# Appendix: Diffusivity and dose from an adjoint-corrected simulator

## A.1 The identity

Let $A$ be a linear operator on a real Hilbert space with inner product $(\cdot,\cdot)$ and adjoint $A^*$. Let $Au=f$ and $A^*v=g$, and let the output be $J(u)=(g,u)$. For any $u_h$ in the domain of $A$,

$$J(u)-J(u_h)=(A^*v,u-u_h)=(v,A(u-u_h))=(v,f-Au_h).$$

Subtracting the term computed with any approximate adjoint $v_h$ in the space gives

$$J(u)-J(u_h)-(v_h,f-Au_h)=(v-v_h,A(u-u_h)).$$

By the Cauchy–Schwarz inequality the right side is at most $\|v-v_h\|\,\|f-Au_h\|$ in magnitude: adjoint error times primal residual.

## A.2 Retained dose

A model dopant diffuses in a silicon film $0<x<L$ with constant diffusivity $D$. Both surfaces are assumed to be perfect sinks, and the initial concentration is assumed to be $N\sin kx$ with $k=\pi/L$. The initial dose per area is $Q_0=2NL/\pi$. With $s$ the running time and $t$ the anneal time,

$$\partial_s u=D\,\partial_x^2u,\qquad J(t)=\int_0^L u(x,t)\,dx=Q_0e^{-Dk^2t}.$$

The simulator uses central differences on $n$ equal intervals of width $h=L/n$, with $n\ge2$, and integrates the nodal equations exactly in time. Since

$$\frac{2\sin kx-\sin k(x-h)-\sin k(x+h)}{h^2}=\lambda\sin kx,\qquad \lambda=\frac{4}{h^2}\sin^2\frac{kh}{2},$$

its nodal values lie on $u_h=N\sin(kx)\,e^{-D\lambda s}$. The dose is taken from this sine interpolant, so $J_h(t)=Q_0e^{-D\lambda t}$. Put $\mu=k^2-\lambda$. It is positive because $\sin y<y$ for $0<y\le\pi/4$, and $\mu=k^4h^2/12+O(h^4)$.

The output is taken at the final time, so $g$ becomes a terminal condition. The adjoint obeys $-\partial_s v=D\,\partial_x^2v$ for $s<t$, vanishes at the surfaces and tends to 1 in mean square as $s\to t$. With $w=u-u_h$, two integrations by parts give

$$\frac{d}{ds}\int_0^L vw\,dx=\int_0^L v\,r\,dx,\qquad r=-(\partial_s-D\,\partial_x^2)u_h=-D\mu\,u_h.$$

Because $w$ vanishes at $s=0$, integration over time yields $J-J_h=\int_0^t\!\int_0^L v\,r\,dx\,ds$, the identity of A.1 for this problem.

The exact adjoint is a sum over odd $m$ of $(4/\pi m)\sin(mkx)\,e^{-Dm^2k^2(t-s)}$. The residual $r$ is proportional to $\sin kx$, so the terms with $m>1$ integrate to zero against it. Take therefore $v_h=(4/\pi)\sin(kx)\,e^{-D\lambda(t-s)}$. The correction is

$$E=\int_0^t\!\!\int_0^L v_h\,r\,dx\,ds=-D\mu t\,Q_0e^{-D\lambda t},$$

and the corrected dose is

$$J_c(t)=J_h+E=Q_0e^{-D\lambda t}(1-z),\qquad z=D\mu t.$$

The remaining error follows from $Dk^2t=D\lambda t+z$:

$$J-J_c=Q_0e^{-D\lambda t}\left(e^{-z}-1+z\right),\qquad 0\le e^{-z}-1+z\le \tfrac12z^2 .$$

At fixed $D$ and $t$, the uncorrected error is of order $h^2$ and the remaining one of order $h^4$.

## A.3 Data and task

The following doses are made for this exercise and rounded as data are. The film is 200 nm thick, and the simulator has 4 intervals.

| Anneal time (s) | Retained dose (cm⁻²) | Standard error (cm⁻²) |
|---|---|---|
| 600 | 3.21 × 10¹⁴ | 2 × 10¹² |
| 1800 | 1.32 × 10¹⁴ | 10¹² |

The errors are taken as independent, with rounding included. The diffusivity $D$ and the initial dose $Q_0$ are to be inferred with the corrected simulator.

## A.4 Inference

Let $J_1,J_2$ be the doses at $t_1<t_2$, and define

$$\varphi(t,D)=D\lambda t-\ln(1-D\mu t),\qquad D\mu t<1,$$

so that $\ln J_c=\ln Q_0-\varphi$. Eliminating $Q_0$ leaves one equation for $D$:

$$\varphi(t_2,D)-\varphi(t_1,D)=\ln\frac{J_1}{J_2}.$$

The derivative

$$b(t)=\frac{\partial\varphi}{\partial D}=\lambda t+\frac{\mu t}{1-D\mu t}$$

increases with $t$. The left side of the equation thus rises strictly with $D$, from zero at $D=0$ to infinity as $D\mu t_2\to1$. For $J_1>J_2$ there is exactly one root. It is

$D=$ 2.99 × 10⁻¹⁴ cm²/s.

The initial dose then follows from $Q_0=J_1e^{\varphi(t_1,D)}$:

$Q_0=$ 5.00 × 10¹⁴ cm⁻².

As a check at $t_2$, the coarse dose is 1.415 × 10¹⁴ cm⁻² and the correction is −9.47 × 10¹² cm⁻². Their sum reproduces the second datum.

## A.5 How data errors carry through

Let $\delta_i=\delta J_i/J_i$ be small relative data errors and $b_i=b(t_i)$. Linearising the equation for $D$ gives $(b_2-b_1)\,\delta D=\delta_1-\delta_2$. Linearising $\ln Q_0=\ln J_1+\varphi(t_1,D)$ gives $\delta\ln Q_0=\delta_1+b_1\,\delta D$. Hence

$$\delta D=\frac{\delta_1-\delta_2}{b_2-b_1},\qquad \delta\ln Q_0=\frac{b_2\delta_1-b_1\delta_2}{b_2-b_1}.$$

An error common to both doses, $\delta_1=\delta_2$, cancels in $D$ and passes unchanged into $\ln Q_0$. For independent errors with relative standard deviations $\sigma_1,\sigma_2$,

$$\sigma_D=\frac{\sqrt{\sigma_1^2+\sigma_2^2}}{b_2-b_1},\qquad \frac{\sigma_{Q_0}}{Q_0}=\frac{\sqrt{b_2^2\sigma_1^2+b_1^2\sigma_2^2}}{b_2-b_1}.$$

The covariance of $D$ and $\ln Q_0$ is $(b_2\sigma_1^2+b_1\sigma_2^2)/(b_2-b_1)^2$, which is positive.

The data give $\sigma_D=$ 3.3 × 10⁻¹⁶ cm²/s, or 1.1 % of $D$, and $\sigma_{Q_0}=$ 5.0 × 10¹² cm⁻², or 1.0 % of $Q_0$. The correlation coefficient is 0.88.

## A.6 How simulator errors carry through

The closed-form dose of A.2 supplies reference estimates from the same data:

$$D_e=\frac{\ln(J_1/J_2)}{k^2(t_2-t_1)},\qquad Q_e=J_1e^{D_ek^2t_1}.$$

The uncorrected simulator replaces $k^2$ by $\lambda$ and returns $D_u=D_ek^2/\lambda$, which is too large. For the corrected simulator, write $\varphi=Dk^2t+\eta$ with $\eta=-z-\ln(1-z)$. Inserting this in the equation for $D$ gives

$$D-D_e=-\frac{\eta(t_2)-\eta(t_1)}{k^2(t_2-t_1)},$$

with $\eta$ evaluated at the corrected estimate $D$. Since $\eta$ increases with $z$ for $0<z<1$, the corrected estimate is too small. The three estimates are:

- uncorrected simulator: 3.160 × 10⁻¹⁴ cm²/s;
- corrected simulator: 2.994 × 10⁻¹⁴ cm²/s;
- closed form: 3.001 × 10⁻¹⁴ cm²/s.

The uncorrected bias is 4.8 standard errors of $D$, and the corrected bias has magnitude 0.21 standard errors. On this mesh the correction moves the discretisation bias from above the data uncertainty to below it.

The corrected bias lies below the data uncertainty over the whole range of meshes shown and falls faster with refinement, whereas the uncorrected bias drops below it only on finer meshes. Plotted is the magnitude of each bias in $D$, relative to the closed form, against the number of intervals $n$, for the same two doses and anneal times and a film 200 nm thick. The curves are drawn through non-integer $n$ to guide the eye, and the horizontal line is $\sigma_D$ at $n=$ 4.

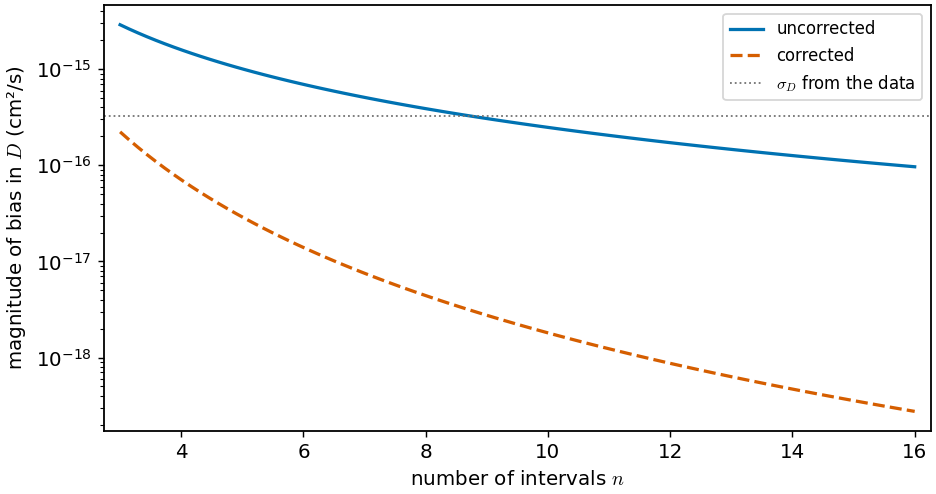

The quality of the fit cannot reveal the uncorrected bias. Because $D_u\lambda=D_ek^2$, the uncorrected simulator with $D_u$ and $Q_e$ gives the same dose as the closed form at every anneal time. Further dose data for this film and initial profile would leave the factor $k^2/\lambda$ in the inferred diffusivity. The adjoint correction detects it from the residual of the computed profile.